# How much RF power closes a capacitive shunt switch, and how much keeps it closed?

**Question.** I have a capacitive shunt switch: a grounded metal bridge over the signal conductor of a 50 Ω line, with a dielectric film on the conductor. A dc voltage of 30 V between conductor and bridge pulls it in. Suppose there is no bias at all, only a 10 GHz wave arriving from one side, with the line matched at both ends. At what incident power does the bridge close by itself? Once it is down, what power is enough to hold it there? I would like to see the answer reached in two ways that don't lean on each other.

---

**Answer.** Let $V_\mathrm p$ be the dc pull-in voltage, $V_\mathrm r$ the dc voltage below which the closed bridge releases, and $C_\mathrm d$ the capacitance in the down state. Then

$$P_\text{close}\simeq\frac{V_\mathrm p^2}{Z_0}\quad\text{(small loading in the up state)},\qquad
P_\text{latch}=\frac{V_\mathrm r^2}{Z_0}\left[1+\left(\frac{\omega C_\mathrm dZ_0}{2}\right)^2\right].$$

For your switch the first expression gives 18 W. The second needs $V_\mathrm r$ and $C_\mathrm d$, which I work out below for a model switch.

**Conventions.** $P$ is the time-averaged power of the incident wave. Phasors are peak values with time factor $e^{j\omega t}$, so an incident wave of amplitude $V_+$ carries $P=|V_+|^2/(2Z_0)$. The air gap is $g$, equal to $g_0$ at rest and to zero in contact. The closing displacement is $x=g_0-g$, and forces are positive when they close the switch. The capacitance $C(x)$ grows with $x$. I use the loading parameter

$$q(x)=\frac{\omega C(x)Z_0}{2}.$$

## Derivation 1: the voltage across the bridge

**Step 1: node voltage.** Let the bridge sit at one point of the line, with node voltage $V$ and reflected amplitude $V_-$. Continuity of voltage gives $V=V_++V_-$. The matched line behind the switch draws the current $V/Z_0$, and the bridge draws $j\omega CV$. Current balance reads

$$\frac{V_+-V_-}{Z_0}=\frac{V}{Z_0}+j\omega CV .$$

Inserting $V_-=V-V_+$ gives $2V_+=V(2+j\omega CZ_0)$, hence

$$V=\frac{V_+}{1+jq}.$$

The mean square of the node voltage is $|V|^2/2$. With $|V_+|^2=2PZ_0$,

$$\overline{v^2}=\frac{PZ_0}{1+q^2}.\tag{1}$$

**Step 2: equivalent dc voltage.** At a fixed gap the capacitor is linear, so its field is proportional to $v$ and the attraction is proportional to $v^2$. The factor of proportionality depends on the gap alone. Let the gap stay constant during one RF period. The bridge then responds to the mean force, which equals the force of a dc voltage $V_\text{eq}$ with

$$V_\text{eq}^2(x)=\frac{PZ_0}{1+q^2(x)}.\tag{2}$$

It is the rms voltage that has to be compared with dc thresholds. In the limit of small loading, closing at $V_\mathrm p=$ 30 V therefore corresponds to a peak RF amplitude of 42.4 V.

**Step 3: closing.** Let $V_\mathrm s(x)$ be the dc voltage whose attraction balances the spring at displacement $x$. Under a slowly raised dc voltage $V$, the bridge stops at the first position where $V_\mathrm s(x)=V$. It closes when $V$ exceeds $V_\mathrm s$ at every position, so

$$V_\mathrm p=\max_x V_\mathrm s(x).$$

Under slowly raised RF power the same argument applies with $V_\text{eq}(x)$ in place of $V$. The bridge closes when $V_\text{eq}^2(x)>V_\mathrm s^2(x)$ at every position. By (2) this means

$$P_\text{close}=\frac1{Z_0}\max_x\left\{V_\mathrm s^2(x)\left[1+q^2(x)\right]\right\}.\tag{3}$$

The maximum of a sum does not exceed the sum of the maxima, and $q^2\ge0$. Therefore

$$\frac{V_\mathrm p^2}{Z_0}\le P_\text{close}\le\frac{V_\mathrm p^2+\max_x(V_\mathrm s^2q^2)}{Z_0}.\tag{4}$$

Here "small loading" means $\max_x(V_\mathrm s^2q^2)\ll V_\mathrm p^2$ over the whole stroke. Both bounds then merge, and $P_\text{close}\simeq V_\mathrm p^2/Z_0$.

**Step 4: latching.** In contact the gap is zero and the capacitance is $C_\mathrm d$. A dc voltage holds the bridge if it exceeds $V_\mathrm r$. The RF wave holds it if $V_\text{eq}$ in contact exceeds the same $V_\mathrm r$. Equation (2) with $C=C_\mathrm d$ gives

$$P>\frac{V_\mathrm r^2}{Z_0}\left[1+\left(\frac{\omega C_\mathrm dZ_0}{2}\right)^2\right].$$

The bracket appears because the closed switch reflects part of the wave and lowers its own voltage. More power is then needed to reach a given $V_\mathrm r$.

## Derivation 2: the force from a resonance frequency

This route never evaluates the RF voltage across the bridge. It finds the force from the energy of a field mode whose frequency depends on the gap.

**Step 1: symmetric and antisymmetric waves.** Write the one-sided incident wave as a sum of two pairs. The even pair sends $V_+/2$ towards the switch from both sides. The odd pair sends $V_+/2$ from one side and $-V_+/2$ from the other. By antisymmetry the odd pair gives no voltage at the switch, so it puts no charge on the bridge. The force is that of the even pair alone, which brings the power $P/4$ from each side.

For the even pair no line current crosses the plane of symmetry. Each half line therefore ends in a capacitance $C/2$, with impedance $2/(j\omega C)$. Its reflection coefficient is

$$\Gamma_\mathrm e=\frac{2/(j\omega C)-Z_0}{2/(j\omega C)+Z_0}=\frac{1-jq}{1+jq}=e^{-j\varphi},\qquad \varphi=2\arctan q .\tag{5}$$

**Step 2: close the line.** Terminate each half line with an ideal open end at distance $L$ from the switch. Let the phase velocity be $c_\ell$, independent of frequency. An even standing wave exists when the round-trip phase is a multiple of $2\pi$:

$$\frac{2\omega L}{c_\ell}+\varphi(\omega,x)=2\pi n .\tag{6}$$

For given $\omega$ and $x$, larger integers $n$ give larger lengths $L$ that satisfy this condition. Near the switch the waves are the same as those of the even pair in Step 1.

Each half line holds two waves of power $P/4$. In the sum of electric and magnetic energy their cross terms cancel, so the two halves together store $PL/c_\ell$. The capacitor adds an energy $E_C$ that does not depend on $L$:

$$U=\frac{PL}{c_\ell}+E_C .$$

**Step 3: move the bridge slowly.** A single lossless mode is a harmonic oscillator. By the adiabatic theorem, $U/\omega$ stays constant when a parameter of the oscillator changes slowly enough. The work done on the bridge comes out of the field energy, so the mean force is

$$F=-\left.\frac{dU}{dx}\right|_{U/\omega}=-\frac U\omega\frac{d\omega}{dx}.$$

Differentiating (6) at fixed $n$ gives

$$\left(\frac{2L}{c_\ell}+\frac{\partial\varphi}{\partial\omega}\right)\frac{d\omega}{dx}=-\frac{\partial\varphi}{\partial x}.$$

Hence

$$F=\frac1\omega\,\frac{PL/c_\ell+E_C}{2L/c_\ell+\partial\varphi/\partial\omega}\,\frac{\partial\varphi}{\partial x}
\;\xrightarrow{\;L\to\infty\;}\;\frac{P}{2\omega}\frac{\partial\varphi}{\partial x}.\tag{7}$$

The length of the auxiliary resonator has dropped out. From (5), $\partial\varphi/\partial x=2q'/(1+q^2)$ with $q'=\omega Z_0C'/2$, where a prime means $d/dx$. The mean RF force is

$$F_\text{RF}=\frac{PZ_0\,C'(x)}{2\left[1+q^2(x)\right]}.\tag{8}$$

**Step 4: the dc force.** Isolate the capacitor with charge $Q$. Its energy is $Q^2/(2C)$, and the force is

$$F_\text{dc}=-\frac{d}{dx}\frac{Q^2}{2C}=\frac{Q^2C'}{2C^2}=\frac12V^2C'(x).\tag{9}$$

**Step 5: latching.** The closed bridge is on the point of release when the attraction falls to a critical value. A dc measurement identifies that value as $\tfrac12V_\mathrm r^2C'$, taken at contact. Setting (8) equal to it at the same position cancels $C'$:

$$\frac{P_\text{latch}Z_0}{1+(\omega C_\mathrm dZ_0/2)^2}=V_\mathrm r^2 .$$

This is the stated latching power.

**Step 6: closing.** Here I solve the mechanics explicitly for parallel plates of area $S$ and a linear spring of stiffness $k$. Let $d$ be the thickness of the dielectric film divided by its relative permittivity. Neglecting fringing,

$$C=\frac{\varepsilon_0S}{g+d},\qquad G=g_0+d,\qquad s=\frac{g+d}{G},\qquad C_\mathrm u=\frac{\varepsilon_0S}{G},\qquad u=\frac{\omega C_\mathrm uZ_0}{2}.$$

Here $C_\mathrm u$ is the capacitance at rest, where $s=1$. Contact is at $s=\delta=d/G$. Moreover $q=u/s$ and $C'=\varepsilon_0S/(G^2s^2)$. The spring force is $kG(1-s)$, and balancing it against (8) gives

$$P(s)=\frac{2kG^3}{\varepsilon_0SZ_0}(1-s)(s^2+u^2).$$

The dc balance from (9) is

$$V_\mathrm s^2(s)=\frac{2kG^3}{\varepsilon_0S}(1-s)s^2 .$$

For $\delta<2/3$ its maximum lies at $s=2/3$, where $(1-s)s^2=4/27$. This gives $V_\mathrm p^2=8kG^3/(27\varepsilon_0S)$. Eliminating $k$,

$$P(s)=\frac{27}{4}\frac{V_\mathrm p^2}{Z_0}(1-s)(s^2+u^2).\tag{10}$$

The stationary points obey $3s^2-2s+u^2=0$. With $r=\sqrt{1-3u^2}$, for $3u^2<1$, they are

$$s_\pm=\frac{1\pm r}{3},$$

and the local maximum is at $s_+$. There $1-s_+=(2-r)/3$. Using $u^2=(1-r^2)/3$, one finds $s_+^2+u^2=2(2-r)(1+r)/9$. If $\delta<s_+$ and $P(\delta)<P(s_+)$, this maximum is the highest point of the stroke, and the closing power is

$$P_\text{close}=\frac{V_\mathrm p^2}{Z_0}\,\frac{(2-r)^2(1+r)}{2}
=\frac{V_\mathrm p^2}{Z_0}\left[1+\frac94u^2+O(u^4)\right].\tag{11}$$

For $u\to0$ this is $V_\mathrm p^2/Z_0$. The coefficient $9/4$ has a direct meaning: at the dc pull-in point the capacitance is $\tfrac32C_\mathrm u$, so the loading there is $q=\tfrac32u$.

## Numbers for a model switch

The line impedance, pull-in voltage and frequency are yours. The geometry is assumed: a plate of 100 µm × 100 µm, a travel $g_0$ of 2 µm, and an electrical film thickness $d$ of 50 nm. I also assume that the film holds no charge and that the surfaces don't adhere. Release then occurs when the attraction in contact equals the spring force, so

$$V_\mathrm r^2=V_\mathrm s^2(\delta)=\frac{27}{4}V_\mathrm p^2(1-\delta)\delta^2 .$$

The stiffness follows from the pull-in formula.

| Quantity of the model | Value |
|---|---|
| Stiffness $k$ | 31.2 N/m |
| Up-state capacitance $C_\mathrm u$ | 43.2 fF |
| Up-state loading $u$ | 0.0678 |
| Down-state capacitance $C_\mathrm d$ | 1.77 pF |
| Down-state loading $q_\mathrm d=\omega C_\mathrm dZ_0/2$ | 2.78 |
| Release voltage $V_\mathrm r$ | 1.88 V |
| $V_\mathrm p^2/Z_0$ | 18 W |
| Closing power from (11), with loading | 18.19 W |
| $V_\mathrm r^2/Z_0$ | 0.0705 W |
| Latching power | 0.616 W |

Loading raises the closing power by 1.0 percent, so $V_\mathrm p^2/Z_0$ serves well for this model. In the down state, by contrast, the bracket multiplies $V_\mathrm r^2/Z_0$ by 8.74. Leaving it out would underestimate the latching power by that factor.

**Does the switch stay down after closing itself?** At the closing power, the rms voltage in contact is $\sqrt{P_\text{close}Z_0/(1+q_\mathrm d^2)}=$ 10.2 V. This exceeds the release voltage of 1.88 V, so the bridge stays latched. The incident power must fall by a factor of 29.5 before it lets go.

**Does it then open fully?** In this model $s_-<\delta<s_+$, so the power (10) needed for balance rises as the bridge leaves contact. Just below $P_\text{latch}$ the spring therefore wins at contact and at every position up to $s_+$. The bridge moves on to an equilibrium beyond $s_+$, on the open side.

The incident power (10) needed for balance is plotted against the air gap $g$ for the model switch, with $Z_0=$ 50 Ω, $V_\mathrm p=$ 30 V and a frequency of 10 GHz; the second curve leaves out the loading. Loading hardly changes the maximum, which sets the closing power, but at contact it raises the curve by a factor of 8.74, up to the latching power. Between the two horizontal lines, the bridge can rest either near its open position or in contact, depending on where it was before.

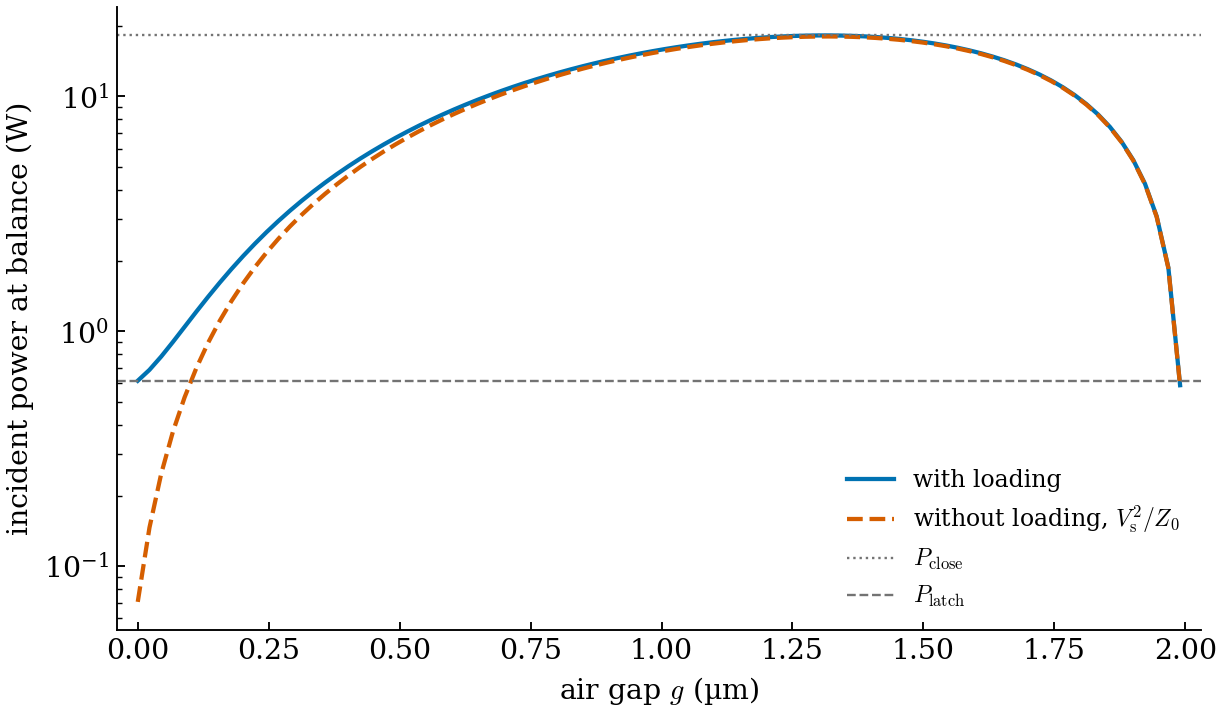

## What each route assumes

**Both routes** take

- a sinusoidal wave incident from one side on a lossless line, matched at both ends;
- a bridge short enough along the line to count as one shunt capacitance, without series resistance or inductance;
- a linear capacitor without trapped charge, with the same electrode carrying the RF voltage and the dc test voltage;
- a gap that stays constant during an RF period, no dc bias, and slowly varied power, so that the bridge doesn't overshoot;
- unchanged mechanical properties, in particular no heating of the bridge by the RF current.

**Derivation 1** further assumes that one displacement describes the bridge and that its dc balance curve $V_\mathrm s(x)$ is continuous. It needs neither parallel plates nor a linear spring. Its closing law (3) holds for any loading; $V_\mathrm s^2q^2\ll V_\mathrm p^2$ over the stroke is sufficient for the approximation $P_\text{close}\simeq V_\mathrm p^2/Z_0$. Its latching law uses the measured pair $V_\mathrm r$, $C_\mathrm d$, so adhesion may be contained in $V_\mathrm r$ if it is the same under dc and RF.

**Derivation 2** further assumes a phase velocity independent of frequency in the auxiliary line, a single excited mode, and a virtual displacement slow enough for the adiabatic theorem. Its force law (8) and its latching law hold for any $C(x)$. Parallel plates without fringing and a linear spring enter in Step 6, where they turn the condition of small loading into the explicit correction (11).